# Homolysis prefactor and activation energy from radical recombination

The gas-phase loss of a methyl radical from trimethylgallium,

$$\mathrm{Ga(CH_3)_3}\;\rightleftharpoons\;\mathrm{Ga(CH_3)_2}+\mathrm{CH_3},$$

is a homolysis read from left to right and a radical recombination read from right to left. If the recombination constant $k_r$ is known, thermodynamics fixes the homolysis constant $k$. For a $k_r$ that does not depend on temperature, the Arrhenius parameters of the homolysis at temperature $T$ are

$$E=\Delta H^0-RT,\qquad A=k_r\,\frac{P^0}{RT}\,\exp\!\left(\frac{\Delta S^0}{R}-1\right).$$

This page derives both expressions, shows where the terms $-RT$ and $-1$ come from, and evaluates them for a model of this reaction.

## Conventions

The three species are abbreviated M for $\mathrm{Ga(CH_3)_3}$, D for $\mathrm{Ga(CH_3)_2}$ and C for $\mathrm{CH_3}$. Square brackets are concentrations in moles per volume. The rates per volume are

$$v_\rightarrow=k\,[\mathrm M],\qquad v_\leftarrow=k_r\,[\mathrm D][\mathrm C].$$

So $k$ has the unit of an inverse time, and $k_r$ that of a volume per mole and time. D and C are different species, and one recombination event removes one of each, so $v_\leftarrow$ contains no factor of two.

The symbol $\Delta$ means products minus reactant in the homolysis direction, per mole of M dissociated:

$$\Delta H^0=H^0_{\mathrm D}+H^0_{\mathrm C}-H^0_{\mathrm M},\qquad \Delta S^0=S^0_{\mathrm D}+S^0_{\mathrm C}-S^0_{\mathrm M}.$$

The superscript 0 denotes the ideal gas at the standard pressure $P^0$ and at the temperature $T$ of the reaction. $R$ is the molar gas constant.

The Arrhenius parameters are defined locally, at one temperature:

$$E(T)\equiv RT^2\,\frac{d\ln k}{dT},\qquad A(T)\equiv k(T)\,\exp\!\left(\frac{E(T)}{RT}\right).$$

Since $d(1/T)=-dT/T^2$, the first definition equals $E=-R\,d\ln k/d(1/T)$. In a plot of $\ln k$ against $1/T$, the tangent at $T$ therefore has slope $-E/R$, and its intercept at $1/T=0$ is $\ln A$.

## Premises

1. The gas is an ideal mixture at a uniform temperature $T$.
2. Homolysis and recombination are the two directions of the same elementary reaction.
3. Both directions are in the high-pressure limit: collisions keep the internal states of the reacting species in a Boltzmann distribution. Then $k$ and $k_r$ are functions of $T$ alone.
4. $k_r$ does not depend on $T$. This premise enters at the temperature derivative, and a later section lifts it.

## Step 1: the equilibrium constant

In an ideal mixture the chemical potential of species $i$ at partial pressure $p_i$ is

$$\mu_i=\mu_i^0(T)+RT\ln\frac{p_i}{P^0}.$$

At equilibrium the Gibbs energy is stationary against a small advance of the reaction at constant temperature and pressure, which gives $\mu_{\mathrm D}+\mu_{\mathrm C}-\mu_{\mathrm M}=0$. Inserting the chemical potentials,

$$\Delta G^0+RT\ln\frac{(p_{\mathrm D}/P^0)(p_{\mathrm C}/P^0)}{p_{\mathrm M}/P^0}=0,
\qquad \Delta G^0=\mu^0_{\mathrm D}+\mu^0_{\mathrm C}-\mu^0_{\mathrm M}.$$

One factor $P^0$ survives in the quotient, because two moles of gas form from one:

$$\left(\frac{p_{\mathrm D}\,p_{\mathrm C}}{p_{\mathrm M}}\right)_{\rm eq}=P^0\exp\!\left(-\frac{\Delta G^0}{RT}\right).$$

The rate laws contain concentrations. The ideal gas law gives $p_i=[i]\,RT$, so the left side is $RT$ times the same quotient of concentrations. Hence

$$K_c\equiv\left(\frac{[\mathrm D][\mathrm C]}{[\mathrm M]}\right)_{\rm eq}=\frac{P^0}{RT}\exp\!\left(-\frac{\Delta G^0}{RT}\right).$$

The factor $P^0/RT$ is the concentration of an ideal gas at the standard pressure. With $\Delta G^0=\Delta H^0-T\Delta S^0$,

$$K_c=\frac{P^0}{RT}\exp\!\left(\frac{\Delta S^0}{R}\right)\exp\!\left(-\frac{\Delta H^0}{RT}\right).$$

## Step 2: from equilibrium to the rate constant

Detailed balance states that at equilibrium each elementary reaction runs equally fast in both directions. This holds for the present reaction even when the gas has other reaction channels, since at full equilibrium each channel is balanced separately. Therefore

$$k\,[\mathrm M]_{\rm eq}=k_r\,[\mathrm D]_{\rm eq}[\mathrm C]_{\rm eq}
\quad\Longrightarrow\quad k=k_r\,K_c.$$

By premise 3, neither $k$ nor $k_r$ depends on the composition. A relation between them that holds in the equilibrium mixture at $T$ thus holds in every mixture at $T$ that meets the premises. In particular, it holds in a gas that contains M and no radicals yet. Inserting $K_c$,

$$k=k_r\,\frac{P^0}{RT}\exp\!\left(\frac{\Delta S^0}{R}\right)\exp\!\left(-\frac{\Delta H^0}{RT}\right).$$

The units agree: $k_r$ is a volume per mole and time, $P^0/RT$ is an amount per volume, and the exponentials are pure numbers.

This expression resembles an Arrhenius law with activation energy $\Delta H^0$, but the factor in front contains $1/T$. The local parameters follow from the derivative.

## Step 3: the activation energy

Take the logarithm:

$$\ln k=\ln k_r+\ln\frac{P^0}{R}-\ln T+\frac{\Delta S^0}{R}-\frac{\Delta H^0}{RT}.$$

Both $\Delta H^0$ and $\Delta S^0$ may vary with temperature. At constant pressure their derivatives are linked through the heat capacity difference $\Delta C_p^0$:

$$\frac{d\Delta H^0}{dT}=\Delta C_p^0,\qquad \frac{d\Delta S^0}{dT}=\frac{\Delta C_p^0}{T}.$$

The last two terms of $\ln k$ then have the derivative

$$\frac{d}{dT}\left(\frac{\Delta S^0}{R}-\frac{\Delta H^0}{RT}\right)
=\frac{\Delta C_p^0}{RT}-\frac{\Delta C_p^0}{RT}+\frac{\Delta H^0}{RT^2}
=\frac{\Delta H^0}{RT^2}.$$

The heat capacity terms cancel, so no assumption about $\Delta C_p^0$ is needed. This is the van 't Hoff equation. The term $-\ln T$ contributes $-1/T$, and by premise 4 the term $\ln k_r$ contributes nothing:

$$\frac{d\ln k}{dT}=\frac{\Delta H^0}{RT^2}-\frac1T.$$

Multiplication by $RT^2$ gives

$$\boxed{E=\Delta H^0-RT}$$

with $\Delta H^0$ taken at the temperature $T$ at which the tangent is drawn.

**Meaning of the shift.** For one mole of ideal gas $H=U+RT$. The reaction turns one mole into two, so $\Delta H^0=\Delta U^0+RT$ and therefore $E=\Delta U^0$. The activation energy is the internal energy of reaction. The enthalpy is larger by the work $RT$ that the additional mole of gas does against constant pressure.

## Step 4: the prefactor

The definition of $A$ requires the same $E$ that the derivative gave:

$$A=k\,\exp\!\left(\frac{\Delta H^0-RT}{RT}\right)=k\,\exp\!\left(\frac{\Delta H^0}{RT}\right)e^{-1}.$$

Inserting $k$ from step 2 cancels the enthalpy exponentials:

$$\boxed{A=k_r\,\frac{P^0}{RT}\,\exp\!\left(\frac{\Delta S^0}{R}-1\right)}$$

The $-1$ compensates the shift of the activation energy. Lowering $E$ by $RT$ multiplies $\exp(-E/RT)$ by $e$, and $A$ must fall by the same factor if the product is to remain $k$.

The two boxed results therefore belong together. Two mixed pairs give a wrong rate constant at $T$:

- $E=\Delta H^0-RT$ with a prefactor that lacks the $-1$ gives $e\,k$.
- $E=\Delta H^0$ with the prefactor that contains the $-1$ gives $k/e$.

## The standard pressure drops out

A rate constant cannot depend on the choice of $P^0$, and the formula respects this. Changing the standard pressure from $P^0$ to $P'$ changes the molar entropy of each ideal gas by $-R\ln(P'/P^0)$. There is one more mole of gas on the product side, so

$$\Delta S'=\Delta S^0-R\ln\frac{P'}{P^0}.$$

It follows that

$$P'\exp\!\left(\frac{\Delta S'}{R}\right)=P'\,\frac{P^0}{P'}\exp\!\left(\frac{\Delta S^0}{R}\right)=P^0\exp\!\left(\frac{\Delta S^0}{R}\right).$$

The enthalpy of an ideal gas does not depend on pressure, so $k$, $E$ and $A$ are all unchanged. The condition is that the entropies and the factor $P^0/RT$ refer to the same standard pressure.

## When the recombination constant varies with temperature

Now drop premise 4 and keep the other three. Give the recombination its own local Arrhenius parameters,

$$E_r\equiv RT^2\,\frac{d\ln k_r}{dT},\qquad A_r\equiv k_r\exp\!\left(\frac{E_r}{RT}\right).$$

Since $\ln k=\ln k_r+\ln K_c$, the derivative in step 3 gains the term $E_r/RT^2$. Hence

$$E=\Delta H^0-RT+E_r.$$

In step 4 the exponential gains the factor $\exp(E_r/RT)$, which turns $k_r$ into $A_r$:

$$A=A_r\,\frac{P^0}{RT}\exp\!\left(\frac{\Delta S^0}{R}-1\right).$$

For a power law $k_r\propto T^m$ the definitions give $E_r=mRT$ and $A_r=k_r(T)\,e^m$, so that

$$E=\Delta H^0+(m-1)RT,\qquad A=k_r(T)\,\frac{P^0}{RT}\exp\!\left(\frac{\Delta S^0}{R}+m-1\right).$$

Setting $m=0$ recovers the boxed results. For $m=1$ the factor $T$ in $k_r$ cancels the $1/T$ from the concentration of the standard gas, and $E=\Delta H^0$.

## Leaving the temperature of the tangent

Return to constant $k_r$. The parameters $E$ and $A$ describe the tangent at $T$. Using them at another temperature $T_2$ replaces the curve by that tangent. The resulting error can be derived for a constant $\Delta C_p^0$.

In that case the activation energy at a temperature $\theta$ is

$$E(\theta)=E(T)-\gamma R(\theta-T),\qquad \gamma\equiv1-\frac{\Delta C_p^0}{R},$$

because $dE/d\theta=\Delta C_p^0-R$. The definition of $E$ integrates to

$$\ln\frac{k(T_2)}{k(T)}=\int_T^{T_2}\frac{E(\theta)}{R\theta^2}\,d\theta
=\left(\frac{E(T)}{R}+\gamma T\right)\left(\frac1T-\frac1{T_2}\right)-\gamma\ln\frac{T_2}{T}.$$

The tangent predicts

$$\ln\frac{k_{\tan}(T_2)}{k(T)}=\frac{E(T)}{R}\left(\frac1T-\frac1{T_2}\right).$$

Subtract the two and write $x=T/T_2$:

$$\ln\frac{k(T_2)}{k_{\tan}(T_2)}=\gamma\,(\ln x+1-x).$$

The inequality $\ln x\le x-1$ makes the bracket zero or negative. For $\gamma>0$ the tangent thus overestimates $k$ on both sides of $T$. Near $x=1$ the bracket begins with $-(1-x)^2/2$, so the error starts at second order in the temperature difference.

## Reading the result backwards

Suppose that $E$ and $A$ are known at $T$, and that $k_r$ is constant. The boxed results can then be solved for the enthalpy and the recombination constant:

$$\Delta H^0=E+RT,\qquad k_r=A\,\frac{RT}{P^0}\exp\!\left(1-\frac{\Delta S^0}{R}\right).$$

The second relation needs $\Delta S^0$ as a separate input. An error $\delta S$ in that entropy multiplies the inferred $k_r$ by $\exp(-\delta S/R)$.

## Numerical illustration: dimethylgallium plus methyl

The following numbers describe a model of the reaction. The assumed parameters are

- a recombination constant $k_r$ of 10¹³ cm³ mol⁻¹ s⁻¹, independent of temperature,
- a reaction enthalpy $\Delta H^0$ of 300 kJ/mol,
- a reaction entropy $\Delta S^0$ of 150 J mol⁻¹ K⁻¹ at the standard pressure of 10⁵ Pa.

The enthalpy and entropy are also assumed independent of temperature, which means $\Delta C_p^0=0$ and $\gamma=1$. The tangent is drawn at 900 K.

**Activation energy.** At this temperature $RT$ is 7.48 kJ/mol. Subtracting it from the enthalpy gives $E$ = 292.5 kJ/mol.

**Prefactor.** The standard gas has the concentration $P^0/RT$ = 1.34 × 10⁻⁵ mol/cm³. Multiplied by $k_r$, this is a frequency of 1.34 × 10⁸ s⁻¹. The entropy factor $\exp(\Delta S^0/R-1)$ is 2.52 × 10⁷. The product is $A$ = 3.36 × 10¹⁵ s⁻¹.

**Rate constant.** These two parameters give $k=A\exp(-E/RT)$ = 0.0355 s⁻¹. If homolysis is the sole process that changes $[\mathrm M]$, the concentration decays as $\exp(-kt)$ with the time constant $1/k$ = 28.2 s.

Repeating the calculation at 1100 K gives the second row of the table.

| $T$ (K) | $E$ (kJ/mol) | $A$ (s⁻¹) | $k$ (s⁻¹) |
|---|---|---|---|
| 900 | 292.5 | 3.36 × 10¹⁵ | 0.0355 |
| 1100 | 290.9 | 2.75 × 10¹⁵ | 42.5 |

Both $E$ and $A$ are lower at the higher temperature, while $k$ is higher. Extending the tangent from 900 K to 1100 K overestimates $k$: the ratio $k/k_{\tan}$ is 0.9813, equal to $\exp(\ln x+1-x)$ with $x=T/T_2$.

$T_2$, the temperature to which the tangent is extended, is varied in the plot of $k/k_{\tan}$, with the tangent point fixed at 900 K and the model parameters $k_r$, $\Delta H^0$ and $\Delta S^0$ unchanged. The ratio touches one at the tangent point and falls below it on both sides, faster toward low temperatures than toward high ones.

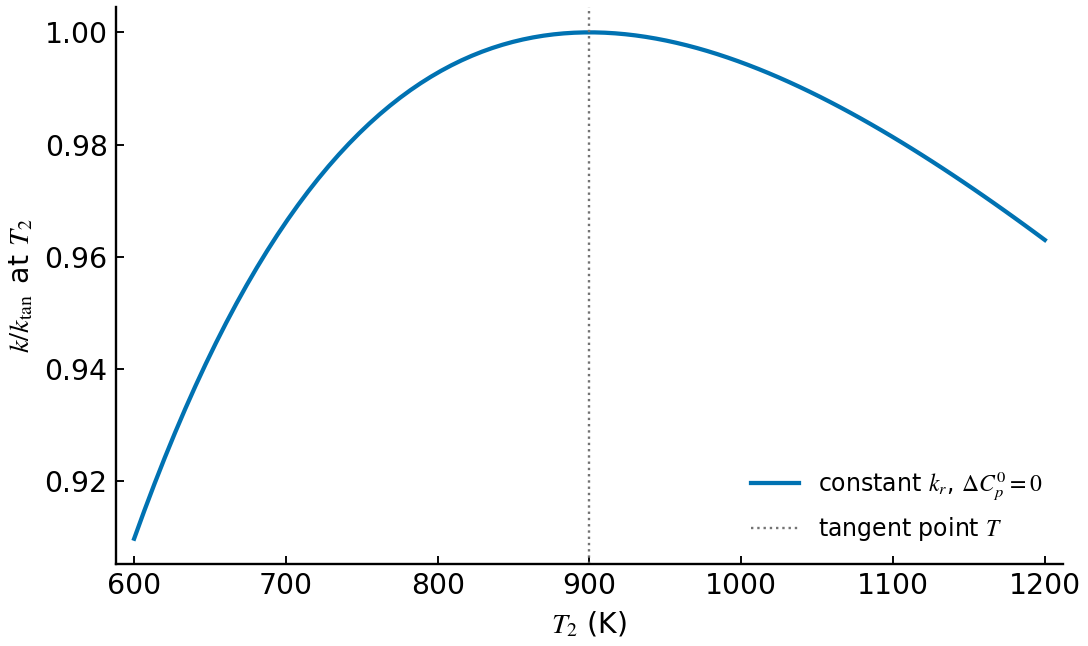

For this model, the homolysis at 900 K is therefore described by $A$ = 3.36 × 10¹⁵ s⁻¹ together with $E$ = 292.5 kJ/mol.